**Student:** You claim one number sets how strongly a metal's work function moves the barrier on hydrogen-passivated silicon. With so few bonds left, why should they matter?

**Lecturer:** Let $N$ equal bonds per area each carry $q$ electrons from the metal to the silicon end, a distance $d$ away, across permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Neglect space charge in the silicon. With $\phi_M$ the work function and $\phi_0$ the depth of the neutral bond level below vacuum, both energies, take the energy per bond as

$$E(q)=(\phi_M-\phi_0)q+\tfrac12Uq^2+\tfrac12Kq^2,\qquad K=\frac{e^2Nd}{\varepsilon}.$$

$K$ comes from the mean planar field; $U>0$ is the remaining hardness. The minimum is at $q=(\phi_0-\phi_M)/(U+K)$. Negative charge on the silicon side raises its bands by $Kq$, so with electron affinity $\chi$ the electron barrier is $\Phi=\phi_M-\chi+Kq$. At fixed $\chi$, $\phi_0$, $U$ and $K$,

$$S=\frac{d\Phi}{d\phi_M}=\frac{U}{U+K}=\frac1{1+x},\qquad x=\frac{e^2Nd}{\varepsilon U}.$$

Hence $0<S<1$ for $x>0$.

**Student:** Few bonds don't make a sheet.

**Lecturer:** Averaging Poisson's equation over the plane still gives the mean step $Kq$, and $\Phi$ is that average barrier. If the full curvature of $E$ is $C$, then $U=C-K$ absorbs the field's unevenness. The scaling below assumes $U$ fixed.

**Student:** Dimensional analysis objects. $U$, $N$, $d$ and $e^2/\varepsilon$ involve energy and length, so there are two groups.

**Lecturer:** Yes: $x$ and $Nd^2$. At fixed $U$, $N$ and $d$ enter $E$ through the product $Nd$, so $Nd^2$ drops out. It can return through $U$.

**Student:** And the limits?

**Lecturer:** Exact remainders give them:

$$S=1-x+\frac{x^2}{1+x}=\frac1x-\frac1{x^2}+\frac1{x^2(1+x)}.$$

The first form serves $x\ll1$, the second $x\gg1$. Since $dS/d\ln x=-S(1-S)$, the response is steepest at $S=1/2$, or $x=1$. Call that the crossover and star each parameter's value there, the others held fixed.

| Parameter | $S$ near 1 | $S$ near 0 | Crossover |
|---|---|---|---|
| $N$ | small: $1-N/N_*$ | large: $N_*/N-(N_*/N)^2$ | $N_*=\varepsilon U/(e^2d)$ |
| $d$ | small: $1-d/d_*$ | large: $d_*/d-(d_*/d)^2$ | $d_*=\varepsilon U/(e^2N)$ |
| $U$ | large: $1-U_*/U$ | small: $U/U_*-(U/U_*)^2$ | $U_*=e^2Nd/\varepsilon$ |
| $\varepsilon_r$ | large: $1-\varepsilon_{r*}/\varepsilon_r$ | small: $\varepsilon_r/\varepsilon_{r*}-(\varepsilon_r/\varepsilon_{r*})^2$ | $\varepsilon_{r*}=e^2Nd/(\varepsilon_0U)$ |

**Student:** Numbers, please.

**Lecturer:** For a model passivated interface, assume $N$ = 10¹³ cm⁻², $d$ = 0.3 nm, $\varepsilon_r$ = 4 and $U$ = 2 eV. Then $x$ = 0.0679 and $S$ = 0.936; the linear form gives 0.932. The crossovers are:

- $N_*$ = 1.47 × 10¹⁴ cm⁻²
- $d_*$ = 4.42 nm
- $U_*$ = 0.136 eV
- $\varepsilon_{r*}$ = 0.271

The last lies below 1, so $S>1/2$ for every $\varepsilon_r\ge1$.

**Student:** Remove the hydrogen, then.

**Lecturer:** Assume 7 × 10¹⁴ cm⁻² bonds with the other parameters unchanged: $S$ falls to 0.174, beyond the crossover.

$N$ is varied on a logarithmic scale in the figure, with $d$ = 0.3 nm, $\varepsilon_r$ = 4 and $U$ = 2 eV held fixed. The slope $S$ stays near 1 at low bond density and falls most steeply on this scale at $N_*$, where $S=1/2$. The passivated interface lies on the upper part of the curve, the one without hydrogen on the lower part.

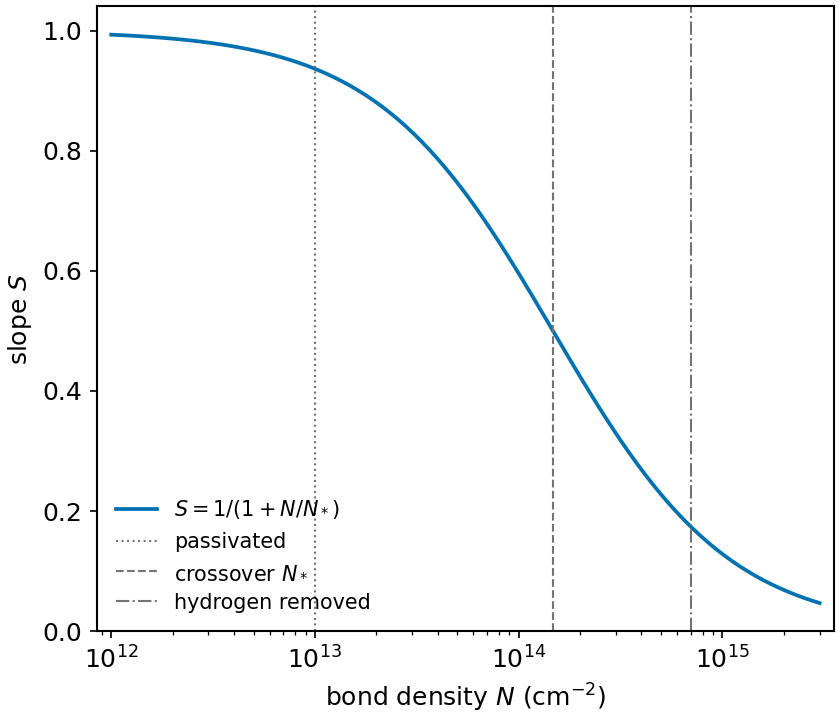

**Student:** Isn't this just interface states?

**Lecturer:** The slope is the same. A constant state density $D$ at distance $d$ holds $n=D(\phi_0-\phi_M-e^2nd/\varepsilon)$ electrons per area. Setting $n=Nq$ and $D=N/U$ recovers the bond equation. Here $D$ = 5.00 × 10¹² eV⁻¹ cm⁻².

**Student:** What does that slope mean for silicon's gap?

**Lecturer:** The gap is 1.12 eV at 300 K (compiled value, Wing 2021). Moving the model's barrier by that much takes a work-function change $E_g/S$ = 1.20 eV and changes $q$ by $E_g/U$ = 0.560, provided the quadratic energy holds over that range.